Reset feedthrough on a floating diffusion: which changes move the reset level?

An n-channel reset transistor connects a floating diffusion to a drain held at VRD. Its gate falls slowly from VH to VL, and the channel charge leaves to the drain. How does the resulting shift of the node respond if, one at a time,

(a) VH is raised by 0.3 V,
(b) VL is raised by 0.5 V,
(c) the gate-to-node overlap capacitance Cov is doubled,
(d) the edge is made abrupt, so that half of the channel charge goes to the node?

Model

The voltages are VH = 3.3 V, VL = 0 V and VRD = 2.4 V. Assumed parameters are the threshold VT = 0.5 V at this drain bias, Cov = 0.1 fF and a capacitance C0 = 1.5 fF from the node to all other conductors, whose voltages stay fixed. The total is C = C0 + Cov. Capacitances are constant, the channel cuts off sharply at threshold, and thermal reset noise is left out.

Let ΔV be the node voltage after the edge minus VRD, and let S > 0 be the fall of the gate after the node has lost its connection to the drain. If a fraction f of the channel electrons, of total charge −Qch, reaches the node, charge balance gives

C0·ΔV + Cov·(ΔV + S) = −f·Qch,
ΔV = −(Cov·S + f·Qch)/C.

On the slow edge the drain holds the node at VRD until the gate has fallen to VRD + VT. Hence f = 0 and S = VRD + VT − VL, and

ΔV = −Cov·(VRD + VT − VL)/C = −181 mV.

Reasoning first

(a) No effect. The added swing passes while the drain still holds the node.
(b) A positive change, meaning a smaller drop. The gate falls less after cut-off.
(c) A negative change, but the drop less than doubles, because Cov also enters C.
(d) A negative change, for two reasons: the whole gate swing now couples to the node, and electrons are added to it.

Then calculation

Each change is the new ΔV minus the original one.

(a) VH does not appear in the slow-edge result, so the change is 0.

(b) The change is +Cov·δVL/C, where δVL is the rise of VL. This gives 31.2 mV.

(c) The new shift is −2Cov·S/(C + Cov) = −341 mV. The drop grows by the factor 2C/(C + Cov) = 1.88, and the change is −160 mV.

(d) Now S = VH − VL and f = 1/2. With an assumed gate-to-channel capacitance Cch = 1 fF, the initial channel charge is Qch = Cch·(VH − VRD − VT). Subtracting the slow-edge result leaves

change = −(Cov + Cch/2)·(VH − VRD − VT)/C = −150 mV,

so the new shift is −331 mV. Of the change, −25 mV comes from the added coupling and −125 mV from the channel electrons.

The high gate level therefore matters on the abrupt edge, where raising VH deepens the drop through both terms. On the slow edge, the shift is set by the gate's path from VRD + VT down to VL.

The node stays at VRD while the gate falls, from right to left, to VRD + VT = 2.9 V, and only then drops in proportion to the remaining fall, more steeply with Cov doubled. The curves show the node voltage minus VRD against the gate voltage on the slow edge for Cov = 0.1 fF and 0.2 fF, with VRD = 2.4 V, VT = 0.5 V and C0 = 1.5 fF held fixed. Ending the fall at the raised VL of 0.5 V leaves a smaller drop on either curve.

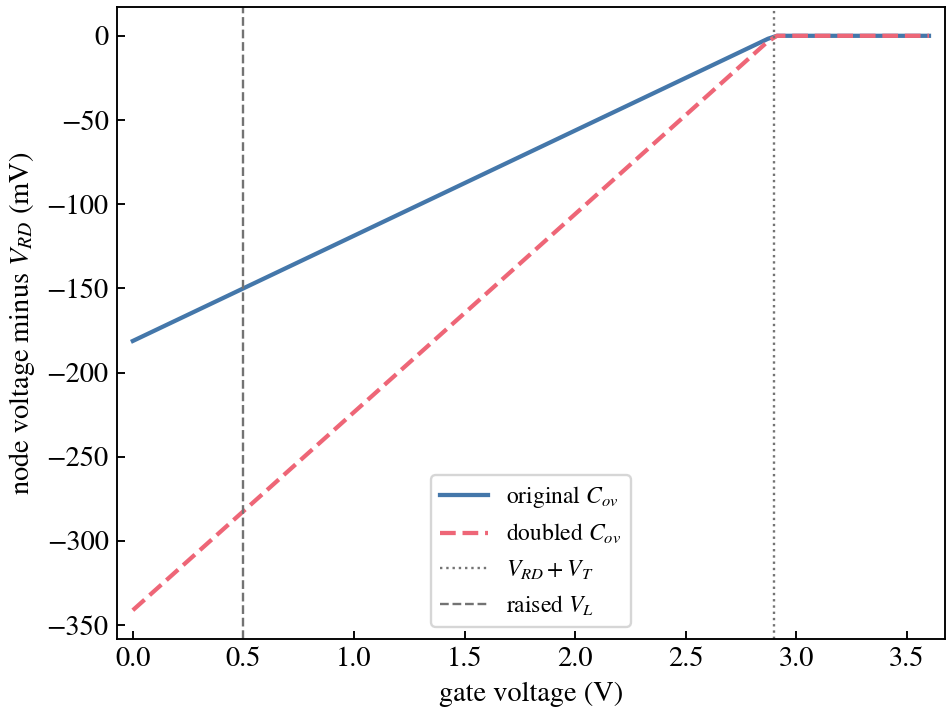

